Charge and thickness of one ZnSe bilayer: comments on limits and scaling

The result. A complete (111) bilayer of a zinc-blende compound with cubic lattice constant a has thickness t = a/√3 and holds N = 4/(√3 a²) atoms of each element per area. A half-cycle that draws n electrons per deposited atom passes the charge per area σ = neN = 4ne/(√3 a²). Here e is the elementary charge, and cathodic charge is counted as positive. The premises are a relaxed, flat, complete bilayer and no current other than that of the deposition. The comments below derive the result and then treat strain, incomplete filling and further currents in turn.

[1] Beside "thickness a/√3": what is being measured

A bilayer is one zinc plane plus one selenium plane. Its thickness is the spacing of successive bilayers along [111], not the distance between the two planes inside it. Those planes are separated alternately by √3a/12 and √3a/4, and the sum of the two gaps is a/√3.

The area per atom follows from two lattice vectors in the plane, (a/2)(1, −1, 0) and (a/2)(0, 1, −1). Each has length a/√2 and they enclose an angle of 120°, so their parallelogram has area √3a²/4. It contains one atom of each element per bilayer, which gives N = 4/(√3 a²).

The volume gives a second route. The cubic cell holds four formula units in a³, hence N = 4t/a³. With t = a/√3 this is the same N.

For ZnSe the compiled lattice constant at room temperature is a = 5.6676 Å (Albrecht 1997). Then t = 3.272 Å and N = 7.19 × 10¹⁴ cm⁻².

[2] Beside "n electrons per atom": whose electrons?

The number n belongs to the half-reaction, not to the element. Selenite can be reduced to elemental selenium first:

SeO₃²⁻ + 6 H⁺ + 4 e⁻ → Se + 3 H₂O
Zn²⁺ + Se + 2 e⁻ → ZnSe

The two electrons of the second step are booked under zinc, although in formal oxidation numbers it is selenium that changes, from 0 to −2. Alternatively selenite goes directly to selenide:

SeO₃²⁻ + 6 H⁺ + 6 e⁻ → Se²⁻ + 3 H₂O
Zn²⁺ + Se²⁻ → ZnSe

Now the zinc half-cycle passes no deposition charge. Both routes have the same initial and final species, so charge conservation fixes the sum at six electrons per ZnSe.

Let s be the mean number of electrons per selenium atom that moves from the zinc step to the selenite step, with 0 ≤ s ≤ 2. Then

n(Se) = 4 + s, n(Zn) = 2 − s, n(Se) + n(Zn) = 6.

For s = 0 the ZnSe charges are 4.61 C/m² in the selenite half-cycle and 2.30 C/m² in the zinc half-cycle. Their sum, 6.91 C/m², holds for every s.

The ratio of the two charges, zinc to selenite, is r = (2 − s)/(4 + s). Near the first route, expansion in s gives r = ½(1 − 3s/4 + …). Near the second, with δs = 2 − s, it gives r = (δs/6)(1 + δs/6 + …). The ratio therefore reveals s, while the sum reveals the amount of compound.

[3] Beside the factor 1/a²: what dimensions can and cannot settle

With a as the one length and e as the one charge, σa²/e must be a pure number that depends on n. Charges of independent atoms add, so that number is proportional to n. The factor 4/√3 comes from the lattice geometry and is beyond dimensional analysis.

Two combinations are useful. The first eliminates a:

σt² = 4ne/(3√3).

The second eliminates the orientation:

σ/t = 4ne/a³.

The latter is Faraday's law for a solid with four formula units per cell. It also covers an (001) double layer, which has t = a/2 and N = 2/a². The (111) bilayer carries 2/√3 times the charge of the (001) double layer and is thicker by the same factor.

A pure power law in a has no crossover. A crossover needs a second length, or a second charge per area. Comments 5 to 7 supply them.

[4] Beside "lattice constant a": a strained film has two of them

Let the film be stretched in its plane, so that in-plane lengths are multiplied by 1 + ε. Per area of the strained surface,

N(ε) = N/(1 + ε)² = N(1 − 2ε + 3ε² − …).

The thickness responds through elasticity. Write the strain normal to the plane as ε⊥. In cubic axes each diagonal strain is (2ε + ε⊥)/3, and each off-diagonal tensor strain is (ε⊥ − ε)/3. In linear elasticity the normal stress on the (111) surface is

(C₁₁ + 2C₁₂)(2ε + ε⊥)/3 + 4C₄₄(ε⊥ − ε)/3.

The free surface sets it to zero, which gives

ε⊥ = −Bε, B = 2(C₁₁ + 2C₁₂ − 2C₄₄)/(C₁₁ + 2C₁₂ + 4C₄₄).

The compiled elastic constants of ZnSe, C₁₁ = 85.9 GPa, C₁₂ = 50.6 GPa and C₄₄ = 40.6 GPa (Oses 2018), give B = 0.606. For an assumed strain ε of 1 percent, the first-order changes are −2 percent in charge and −0.606 percent in thickness.

The thickness per charge, t/σ, changes by the factor 1 + (2 − B)ε to first order. A stretched film is thus thicker than the relaxed conversion factor predicts from its charge, because B < 2 here.

[5] Beside "complete": how long does a plane take to fill?

The formula gives the final charge and no time. A minimal model supplies one. The solution is unstirred and deep, and supporting electrolyte removes migration. The precursor has number density c far away and diffusion coefficient D. Until the plane is full, atoms attach at the rate k u(0, τ) per area, where u is the local number density and k is constant. Attachment stops when N atoms per area have arrived.

Four quantities matter: k, D, N/c and the fill time τ. The density c enters through N/c because the diffusion equation and its wall condition are linear in u. These quantities contain two dimensions, length and time, so two pure numbers remain:

p = kN/(cD), y² = k²τ/D.

The problem is ∂u/∂τ = D ∂²u/∂x² for x > 0, with D ∂u/∂x = ku at the wall and u = c at the start. In the scaled variables X = kx/D and T = k²τ/D its solution is

u/c = erf(X/(2√T)) + exp(X + T) erfc(X/(2√T) + √T).

At the wall this is exp(T) erfc(√T). Integrating the attachment rate up to the fill time and setting the result equal to N gives

G(y) = p, with G(y) = exp(y²) erfc(y) − 1 + 2y/√π.

G grows with y because the rate is positive, so each p has one fill time.

Small p: attachment is the slow step. The series G = y² − 4y³/(3√π) + … is inverted by putting y² ≈ p into the second term:

y² = p[1 + 4√p/(3√π) + …], or τ ≈ N/(kc) at leading order.

The correction is positive because depletion lowers the density at the wall.

Large p: diffusion is the slow step. With exp(y²) erfc(y) = 1/(y√π) + O(1/y³), the condition becomes 2y + 1/y + O(1/y³) = √π(1 + p). Squaring gives

y² = (π/4)(1 + p)² − 1 + O(1/p²), or τ ≈ πN²/(4c²D) at leading order.

Relative to the leading term, the first correction is 2/p.

The leading laws p and πp²/4 meet at p = 4/π. There the full solution gives a fill time 2.44 times their common value, so the meeting point marks a crossover and not an accurate fill time.

[6] Beside the same word: numbers for the fill time

Take an assumed k = 10⁻⁵ m/s and an assumed D = 10⁻⁹ m²/s, the same for both precursors. The following times belong to this model, with N taken from ZnSe. Molar concentrations are multiplied by Avogadro's constant to obtain c.

10 mol/m³: p = 0.0119, τ = 0.130 s
1 mol/m³: p = 0.119, τ = 1.56 s
0.1 mol/m³: p = 1.19, τ = 28.4 s
0.01 mol/m³: p = 11.9, τ = 1300 s

The crossover concentration, c* = πkN/(4D), is 0.0938 mol/m³. At 1 mol/m³ the two-term law for small p gives 1.50 s. At 0.01 mol/m³ the law for large p, including the −1, gives 1300 s. Both can be compared with the list.

How does the fill time pass from diffusion control to attachment control as the concentration rises? The plot shows τ for ZnSe from the full solution and from the two leading laws, with k = 10⁻⁵ m/s and D = 10⁻⁹ m²/s held fixed. The full solution lies above both laws, approaching the diffusion law at low concentration and the attachment law at high concentration, while the laws themselves cross at c*.

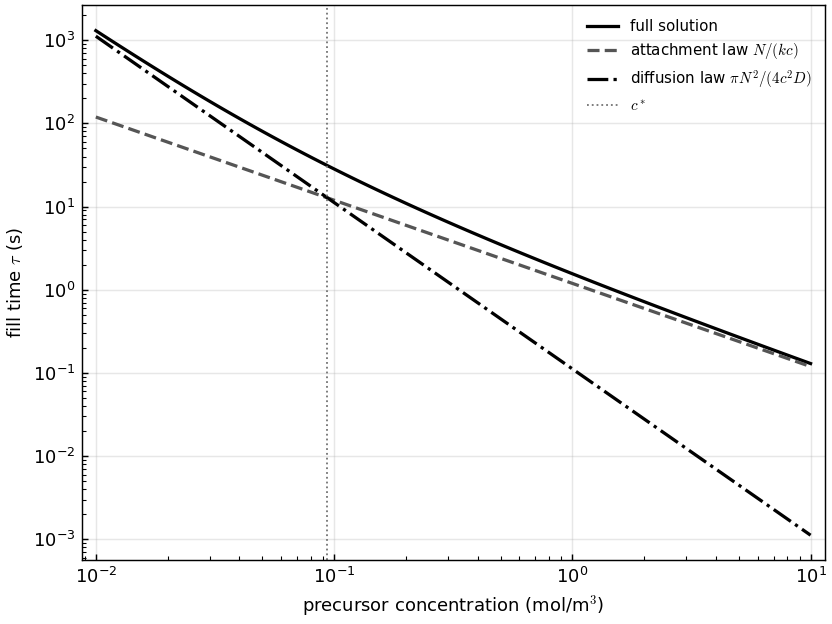

The length N/c is the depth of solution that contains one plane's worth of atoms. At 1 mol/m³ it is 0.0119 mm. Thus p compares this depth with D/k, the length over which diffusion and attachment are equally fast.

The lattice constant now enters time as well as charge. At fixed k, c and D, the fill time scales as N ∝ a⁻² for small p and as N² ∝ a⁻⁴ for large p. The strain of comment 4 therefore changes it by −2ε or −4ε at first order. The number n does not enter the fill time when k is fixed. It multiplies the current, j = nek u(0, τ).

If the step is stopped early, at a time τₛ, the filled fraction is θ = G(k√(τₛ/D))/p. For short steps this becomes θ = (kcτₛ/N)[1 − 4k√(τₛ/D)/(3√π) + …]. The deposition charge of that half-cycle is θneN. If the other element then fills the same fraction of its sites, the mean thickness gained is θa/√3.

[7] Beside "passes charge": the meter reads more than the film

Let the potential step have magnitude ΔE and charge a constant interface capacitance per area C in the cathodic direction. Let a constant background current density j_b also flow for the hold time τₕ. For a filled plane the measured charge is

q = neN + CΔE + j_b τₕ.

Dividing by the ideal charge gives the apparent coverage

q/(neN) = 1 + CΔE/(neN) + j_b τₕ/(neN).

Both corrections fall as 1/n and grow as a². This yields two crossovers.

In n: the capacitive charge equals the deposition charge at n = CΔE/(eN). For assumed values C = 0.2 F/m² and ΔE = 0.2 V this is n = 0.0347. Both routes draw at least four electrons in the selenite step, far to the large-n side. In the zinc step n = 2 − s, so near the selenide route the capacitive charge takes over once 2 − s drops below that value.

In τₕ: the background charge equals the deposition charge at τₕ = neN/j_b. For an assumed j_b = 0.01 A/m² and n = 2 this is 230 s.

A full plane with a background share below δ requires τ < τₕ < δneN/j_b. For n = 2 and δ = 1 percent, the upper limit is 2.30 s. Of the concentrations listed in comment 6, 1 mol/m³ fills the plane in time and 0.1 mol/m³ does not.

The limiting concentration follows without solving for a root. Put the upper limit into y = k√(τ/D), evaluate G(y), and use p = G(y):

c = kN/[D G(y)].

The result is 0.712 mol/m³. Its limiting forms show the scaling. For small p the condition is c > j_b/(δnek), from which N has cancelled: a denser plane takes longer to fill, but it also supplies more charge to compare with. For large p it is c > √[πN j_b/(4δneD)], which scales as 1/a.

[8] Beside "each half-cycle": the first and last planes of a film

After m complete cycles the ideal thickness is ma/√3 and the ideal charge is 6meN. Suppose the sequence both starts and ends with selenium. There is then one extra selenium plane, and if its step also draws 4 + s electrons per atom, the total charge is

Q = 6meN[1 + (4 + s)/(6m)].

The correction falls as 1/m. It would equal the main term at m = (4 + s)/6, which lies between 2/3 and 1. From the second cycle on, the bilayers therefore carry more charge than the extra plane. The relative excess is below δ when m > (4 + s)/(6δ).

To reach at least 50 nm of relaxed ZnSe takes 153 cycles. For s = 0 the extra plane then adds 0.44 percent to the charge. Reading that excess as compound would overstate the thickness by the same fraction, since the conversion t/σ is linear.

[9] Beside the whole result: where the regimes meet

Geometry: t ∝ a and σ ∝ na⁻², with no crossover; strain adds the factors 1 − Bε and 1 − 2ε at first order.
Filling: p = kN/(cD) = 4/π separates attachment control from diffusion control.
Charging: n = CΔE/(eN) separates capacitive charge from deposition charge.
Holding: τₕ = neN/j_b separates deposition charge from background charge.
Counting: m = (4 + s)/6 separates the extra plane from the bilayers.

The filling, charging and holding crossovers contain N, and hence a²; in the counting crossover N cancels. The ideal value σ = 4ne/(√3 a²) is recovered when the plane is filled, ε → 0, CΔE/(neN) → 0 and j_b τₕ/(neN) → 0.